Appendix A. The oxygen potential jump at the hydrogen–oxygen equivalence point

A.1 Conventions and statement of the result

An inert carrier gas at temperature T holds water vapour, hydrogen and oxygen, linked by the single reaction

  H₂O = H₂ + ½ O₂.  (A1)

The mixture is ideal. Partial pressures are written in units of the standard pressure p₀ and are therefore pure numbers; they are called w (water), pH₂ and pO₂. R is the gas constant and k the Boltzmann constant. The dissociation constant is defined by the molar standard chemical potentials μ° at T and p₀:

  Kd = exp{−[μ°(H₂) + ½ μ°(O₂) − μ°(H₂O)]/RT}.  (A2)

The oxygen potential μ is the chemical potential of O₂ per mole, counted from its standard value. With s = √pO₂,

  μ = RT ln pO₂ = 2RT ln s.  (A3)

The feed is the gas before it reacts, and its pressures carry the index f. The feed excess is

  e = pO₂,f − ½ pH₂,f.  (A4)

It is positive for a feed with surplus oxygen, negative for one with surplus hydrogen, and zero at the equivalence point. The letter e is reserved for this excess, and the exponential function is written exp. The product Kd w is abbreviated B.

The result to be derived is that, at water pressure w, the equilibrium value of s is the positive root of

  s³ − e s − Kd w/2 = 0,  (A5)

so that at the equivalence point the oxygen pressure is

  p* = (Kd w/2)^(2/3).  (A6)

Section A.2 obtains these equations by minimising a thermodynamic potential. Section A.3 obtains them by counting molecular states, without using the law of mass action.

A.2 First derivation: minimum of the Helmholtz energy

The conserved excess. Let the gas be closed in a volume V at temperature T. Each partial pressure is then proportional to the amount of its species, one unit of pressure corresponding to p₀V/RT moles. If reaction (A1) advances by t in these units,

  w = w_f − t,  pH₂ = pH₂,f + t,  pO₂ = pO₂,f + t/2.  (A7)

The advancement cancels in the combination pO₂ − pH₂/2. At every stage of the reaction, equilibrium included,

  pO₂ − ½ pH₂ = e.  (A8)

The equilibrium condition. At fixed T and V the Helmholtz energy A is least at equilibrium. Each species has the chemical potential μ° + RT ln p, where p is its partial pressure, and the amount of carrier does not change. Summing the chemical potentials with the coefficients of (A1) and using (A2) gives

  dA/dt = p₀V ln[pH₂ √pO₂/(Kd w)].  (A9)

A second differentiation, with (A7), gives

  d²A/dt² = p₀V [1/pH₂ + 1/(4pO₂) + 1/w] > 0.  (A10)

For a feed that contains water, t ranges over an interval bounded below by the exhaustion of hydrogen or oxygen and above by the exhaustion of water. The derivative (A9) tends to −∞ at the lower end and to +∞ at the upper end, and by (A10) it rises steadily between them. A therefore has one minimum, inside the interval, where the logarithm vanishes. This is the law of mass action,

  pH₂ = Kd w/s = B/s.  (A11)

The cubic. Inserting (A11) and pO₂ = s² in (A8) gives

  e = s² − B/(2s).  (A12)

Multiplication by s yields (A5). The right side of (A12) has the positive derivative 2s + B/(2s²) and runs from −∞ to +∞ as s runs from 0 to ∞. Each value of e thus belongs to one positive root. At e = 0 the equation reads s³ = B/2, which gives (A6), and (A8) gives pH₂ = 2p*.

The response to feed and water. The differential of (A12) at fixed T, rewritten with (A3) and (A11), is

  de = (pO₂ + ¼ pH₂) dμ/RT − ½ pH₂ d ln w.

The two partial derivatives of the oxygen potential follow:

  (∂μ/∂e) at fixed w = 4RT/(4pO₂ + pH₂),  (A13)

  (∂μ/∂ ln w) at fixed e = 2RT pH₂/(4pO₂ + pH₂).  (A14)

The second lies between 0 and 2RT for every e.

The meaning of a nearly fixed water pressure. Up to here w is the equilibrium water pressure, which in a closed volume is itself an unknown. The feed fixes a different quantity, the water pressure after complete combustion of whichever reactant is in deficit:

  w₀ = w_f + min(pH₂,f, 2pO₂,f).

Adding oxygen alone or hydrogen alone to a moist carrier changes e and leaves w₀ unchanged. Complete combustion leads to the same final state whether it starts from the feed or from the equilibrium mixture. Hence w₀ = w + d, where d is the smaller of the equilibrium values of pH₂ and 2pO₂. Since d exceeds neither of them,

  d³ ≤ (pH₂)² · 2pO₂ = 2(Kd w)² ≤ 2(Kd w₀)².

The fraction of the water that is dissociated is therefore bounded, for every e, by

  d/w₀ ≤ δ = (2Kd²/w₀)^(1/3).  (A15)

For δ < 1 the true w lies between w₀(1 − δ) and w₀. By (A14), putting w₀ for w in the cubic raises the calculated oxygen potential by an amount Δμ_w with

  0 ≤ Δμ_w ≤ −2RT ln(1 − δ).  (A16)

The water pressure is thus nearly fixed, and (A5) may be solved with w = w₀, when δ ≪ 1.

A.3 Second derivation: counting states at a fixed atomic excess

The ensemble. Let the volume V now exchange water molecules, and no other species, with a reservoir of water pressure w. A state of composition has l molecules of H₂O, j of H₂ and n of O₂. The number of oxygen atoms less half the number of hydrogen atoms is

  M = (l + 2n) − (l + j) = 2n − j.  (A17)

This integer is unchanged by any regrouping of the atoms among the three species and by the arrival or departure of water. Define Ω = p₀V/kT, the number of molecules that exert the pressure p₀ in V. A species with mean number N then has the partial pressure N/Ω, and (A4) becomes M = 2Ωe.

The weights. For N independent, indistinguishable molecules in the classical limit, the partition function is q^N/N!, where the one-molecule partition function q is proportional to V. Write q = Ω exp(−g/kT), which defines a function g(T) for each species. Adding the Nth molecule changes the free energy by kT ln(N/q) = g + kT ln(N/Ω), so g is the standard chemical potential per molecule. With the indices W, H and O for H₂O, H₂ and O₂, definition (A2) reads

  Kd = exp[−(g_H + ½ g_O − g_W)/kT].

Each water molecule taken from the reservoir multiplies the weight of a state by λ = w exp(g_W/kT). The number so taken is l + j, less a constant set by the hydrogen atoms in the feed. Apart from that constant factor and the factor of the carrier, the weight of the state (l, j, n) is

  [(λq_W)^l/l!] · [(λq_H)^j/j!] · [q_O^n/n!].

Here λq_W = Ωw. The number l does not enter the constraint (A17), so it has a Poisson distribution with mean Ωw, and the sum over l contributes the constant exp(Ωw). The other two factors contain

  λq_H = ΩB exp(g_O/2kT),  q_O = Ω exp(−g_O/kT).

Their exponentials combine into exp[−(2n − j)g_O/2kT], which is the same for all states of given M. Up to a factor independent of M, the partition function is therefore

  Ξ(M) = exp(−M g_O/2kT) Z(M),

  Z(M) = Σ Ω^n (ΩB)^j/(n! j!),  (A18)

where the sum runs over all integers n ≥ 0 and j ≥ 0 with 2n − j = M.

Pressures as ratios of partition functions. Multiplying a term of (A18) by n turns n! into (n − 1)!. After a shift of the index the sum is Ω Z(M − 2). In the same way, multiplication by j gives ΩB Z(M + 1). The mean pressures are

  pO₂ = ⟨n⟩/Ω = Z(M − 2)/Z(M),

  pH₂ = ⟨j⟩/Ω = B Z(M + 1)/Z(M).  (A19)

Adding one O₂ molecule raises M by 2. The free energy of this addition is −kT ln[Ξ(M)/Ξ(M − 2)] = g_O + kT ln[Z(M − 2)/Z(M)]. By (A19) it equals g_O + kT ln pO₂, which reproduces (A3). What remains is to evaluate the ratios.

The generating function. Multiplying (A18) by z^M and summing over all integers M removes the constraint. For any complex z ≠ 0 the double sum separates into two exponential series:

  Σ Z(M) z^M = exp(Ωz² + ΩB/z).  (A20)

Cauchy's formula recovers the coefficients from an integral round a circle z = r exp(iθ) of any radius r > 0. For a fixed integer m,

  Z(M − m) = (1/2π) ∫ z^m exp[Ω f(z)] dθ,

  f(z) = z² + B/z − 2e ln z,  (A21)

with θ running from −π to π. The integrand is single-valued because 2Ωe = M is an integer.

The saddle point. The radius is free, and we choose it to make f stationary at θ = 0. On the positive real axis, with u = ln r,

  f = exp(2u) + B exp(−u) − 2eu.

This function tends to +∞ at both ends of the u axis and has the positive second derivative

  D = 4r² + B/r.  (A22)

It has one stationary point, at which

  2r² − B/r − 2e = 0.  (A23)

From now on r denotes this radius. Round the circle,

  Re f(z) − f(r) = −r²(1 − cos 2θ) − (B/r)(1 − cos θ).

The first term is nowhere positive, and 1 − cos θ ≥ 2θ²/π² for |θ| ≤ π. The right side is thus at most −2Bθ²/(π²r). Near θ = 0 the linear term of f vanishes by (A23), leaving

  f(z) = f(r) − ½ Dθ² + O(θ³).

Now let Ω grow at fixed e and B, and substitute θ = τ/√Ω. The remainder in the exponent is of order Ω^(−1/2) at fixed τ, and z^m tends to r^m. The bound on Re f supplies an integrable Gaussian majorant, so the limit may be taken under the integral sign. The Gaussian integral over τ gives

  Z(M − m) ≈ r^m exp[Ω f(r)]/√(2πΩD),  (A24)

in the sense that the ratio of the two sides tends to 1.

The cubic. By (A24), Z(M − m)/Z(M) tends to r^m. Taking m = 2 and m = −1 in (A19) gives

  pO₂ = r²,  pH₂ = B/r.  (A25)

The radius of the saddle point is therefore s = √pO₂. Multiplying (A23) by s/2 gives s³ − es − B/2 = 0, which is (A5), and M = 0 gives (A6). The law of mass action, pH₂ √pO₂ = Kd w, emerges from (A25) as a consequence of the counting.

The slope as a fluctuation. Differentiating (A23) at fixed B gives D d ln r = 2 de, so that

  ∂μ/∂e = 4RT/D,  D = 4pO₂ + pH₂,  (A26)

in agreement with (A13). The terms of (A20) at z = s, once normalised, describe independent Poisson distributions of n and j with means ΩpO₂ and ΩpH₂. They give M = 2n − j the variance 4ΩpO₂ + ΩpH₂ = ΩD. The slope of the oxygen potential is thus inversely proportional to the variance that the atomic excess would have if the oxygen potential were imposed from outside.

The approach to the limit. At the equivalence point j = 2n. With ν = Ωp*, and B² = 4p*³ from (A6), the sum (A18) becomes

  Z(0) = Σ (4ν³)^n/[n! (2n)!],  (A27)

taken over n ≥ 0. The ratio pO₂/p* = ⟨n⟩/ν is then a function of the single variable ν. Direct summation gives 0.810, 0.983 and 0.997 for ν = 1, 10 and 50. At e = 0, large Ω therefore means ν ≫ 1: the volume has to hold many oxygen molecules.

A.4 Shape and height of the jump

Both routes lead to the same scaled equation. Put μ* = RT ln p*, x = e/p*, y = s/√p* and φ = (μ − μ*)/RT = 2 ln y. Then (A5) becomes

  y³ − xy − 1 = 0,  or  x = exp(φ) − exp(−φ/2).  (A28)

Temperature and water pressure enter the curve φ(x) through its scales and not through its shape.

For x < (27/4)^(1/3) the cubic has one real root. The substitution y = a + x/(3a) reduces it to a³ + x³/(27a³) = 1, a quadratic in a³, and gives

  y = a + x/(3a),  a = [½ + √(¼ − x³/27)]^(1/3).  (A29)

For x ≥ (27/4)^(1/3), the substitution y = 2√(x/3) cos ψ reduces it to 2(x/3)^(3/2) cos 3ψ = 1. The positive root is

  y = 2√(x/3) cos{⅓ arccos[½ (3/x)^(3/2)]}.  (A30)

By (A28), dx/dφ = exp(φ) + ½ exp(−φ/2). At the equivalence point the slope ∂μ/∂e is therefore 2RT/(3p*). The slope is greatest where dx/dφ is least, at exp(3φ/2) = ¼. There pH₂ = 8pO₂, the excess is e = −(27/16)^(1/3) p*, and the slope is 4^(2/3) RT/(3p*). The jump is thus a continuous rise whose steepest point lies on the hydrogen side, at a distance of order p* from equivalence.

To find its height, compare the feeds e = +E and e = −E, with E > 0 and X = E/p*. On the oxygen side (A28) reads y² = X + 1/y, so y > √X and

  φ = ln X + ln[1 + 1/(Xy)].

The last term lies between 0 and X^(−3/2). On the hydrogen side (A28) reads 1/y = X + y², so y < 1/X and

  φ = −2 ln X − 2 ln(1 + y²/X).

The term subtracted last lies between 0 and 2X^(−3). For X ≫ 1 the two branches are consequently pO₂ ≈ e for surplus oxygen and pO₂ ≈ [Kd w/(2e)]² for surplus hydrogen. The difference of the two potentials is

  μ(+E) − μ(−E) = RT [3 ln(E/p*) + ρ],

  0 < ρ < X^(−3/2) + 2X^(−3).  (A31)

Of the leading term, one third lies above μ* and two thirds lie below it.

The comparison of the feeds e = +E and e = −E is drawn in the figure, which shows the two solutions φ of (A28) against X at fixed T and w, together with their limiting forms ln X and −2 ln X. For X ≪ 1 the limiting forms fail, and both solutions tend to the equivalence value φ = 0. Once E is a few times p* they follow the straight lines, the hydrogen branch falling twice as fast as the oxygen branch rises, and the vertical distance between them is the height (A31) of the jump in units of RT.

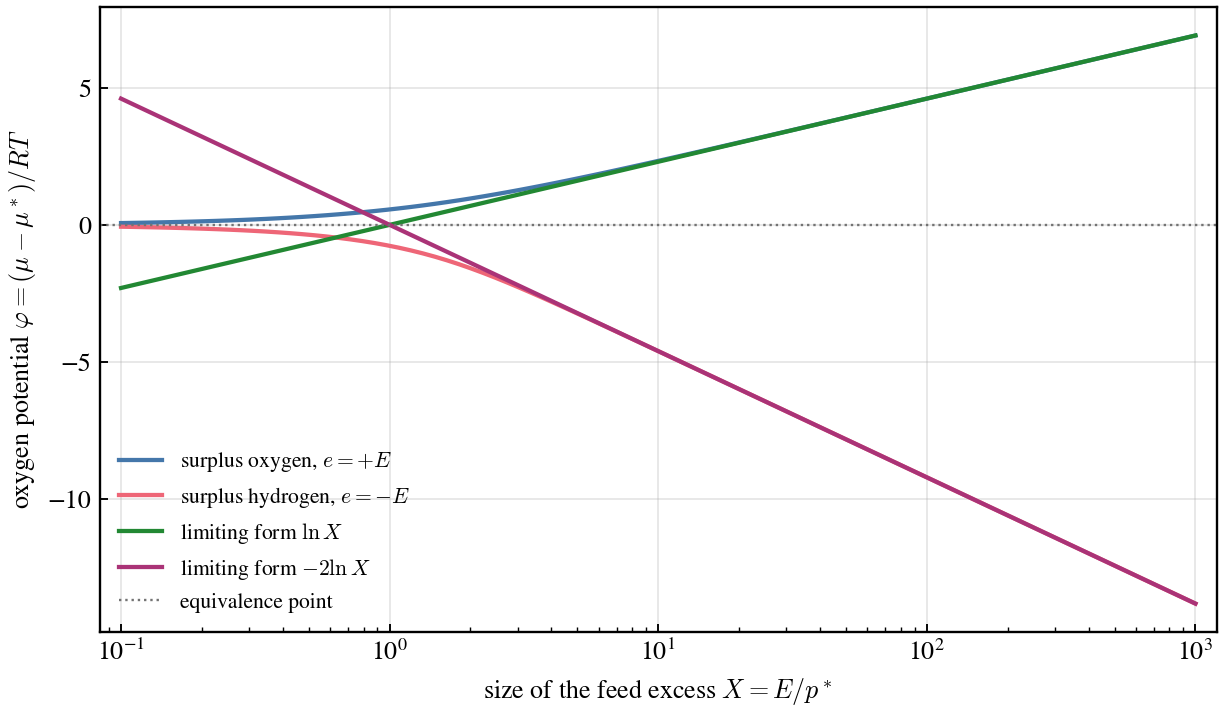

A.5 Argon with a trace of water

Take argon at T = 1000 K with 10 ppm of water and a total pressure of p₀ = 100 kPa, both referred to complete combustion, so that w₀ = 1.0 × 10⁻⁵. For the dissociation constant we take the assumed round value Kd = 10⁻¹⁰; the numbers below are those of this model gas.

The bound (A15) is δ = 1.26 × 10⁻⁵. By (A16), setting w = w₀ shifts the oxygen potential by at most 0.21 J/mol. Equation (A6) gives p* = 6.30 × 10⁻¹¹ and μ* = -195.3 kJ/mol. Equations (A29) and (A30), with (A3) and (A11), give the following values.

  e | pO₂ | pH₂ | μ in kJ/mol
  −1.0 × 10⁻⁶ | 2.50 × 10⁻¹⁹ | 2.00 × 10⁻⁶ | -356.1
  −1.0 × 10⁻⁸ | 2.50 × 10⁻¹⁵ | 2.00 × 10⁻⁸ | -279.6
  −1.0 × 10⁻¹⁰ | 1.80 × 10⁻¹¹ | 2.36 × 10⁻¹⁰ | -205.7
  0 | 6.30 × 10⁻¹¹ | 1.26 × 10⁻¹⁰ | -195.3
  1.0 × 10⁻¹⁰ | 1.42 × 10⁻¹⁰ | 8.39 × 10⁻¹¹ | -188.5
  1.0 × 10⁻⁸ | 1.00 × 10⁻⁸ | 1.00 × 10⁻¹¹ | -153.2
  1.0 × 10⁻⁶ | 1.00 × 10⁻⁶ | 1.00 × 10⁻¹² | -114.9

Between the first and last rows the oxygen pressure rises by 12.6 decades and the oxygen potential by 241.3 kJ/mol. The leading term of (A31) gives 241.3 kJ/mol.

Now expose a model metal line and its oxide to this gas. Both are pure solids, in amounts too small to alter e or w. Let ΔG_ox be the standard Gibbs energy of formation of the oxide per mole of O₂. Oxidation changes the Gibbs energy by ΔG_ox − μ per mole of O₂, so reduction is favoured when μ < ΔG_ox. Because (A12) increases with s, this condition is equivalent to

  e < e_ox = s_ox² − Kd w/(2s_ox),  s_ox = exp(ΔG_ox/2RT).  (A32)

An assumed ΔG_ox = -300 kJ/mol lies below μ*, so the model oxide is stable at the equivalence point. Its threshold is e_ox = −3.42 × 10⁻⁸, which is reached by adding 68.4 ppb of hydrogen to the moist argon.

A.6 What each route assumes

Both routes take the gas to be an ideal mixture at uniform temperature, with an inert carrier and with H₂O, H₂ and O₂ as the species that carry hydrogen and oxygen. Both assume that reaction (A1) has reached equilibrium and that no wall, solid or leak changes the excess e. Both take the standard chemical potentials as given, so their agreement confirms the form of (A5) and says nothing about the value of Kd.

The first route assumes macroscopic thermodynamics. The amounts are continuous variables, each chemical potential has the form μ° + RT ln p, and equilibrium is the minimum of the Helmholtz energy of a closed volume. Under these premises (A5) holds with the equilibrium water pressure, whatever the degree of dissociation. Treating w as the known constant w₀ is a further step, whose condition is δ ≪ 1 and whose error is bounded by (A16).

The second route assumes classical statistics of independent molecules, with Boltzmann weights for all states of the given atomic excess M. It assumes neither the logarithmic form of the chemical potentials nor the law of mass action, and derives both. A reservoir fixes the water pressure, so no condition on δ arises within the derivation; the condition δ ≪ 1 returns when the result is applied with w = w₀ to a closed gas. Equations (A18) and (A19) hold for any volume, and the cubic follows from them in the limit of large Ω at fixed e and B, which at the equivalence point requires ν = Ωp* ≫ 1.

For the model gas of Section A.5 in an assumed volume of 1 cm³, ν = 4.6 × 10⁸ and δ = 1.3 × 10⁻⁵. The conditions of both routes are met, and both give pO₂ = 6.30 × 10⁻¹¹ at the equivalence point.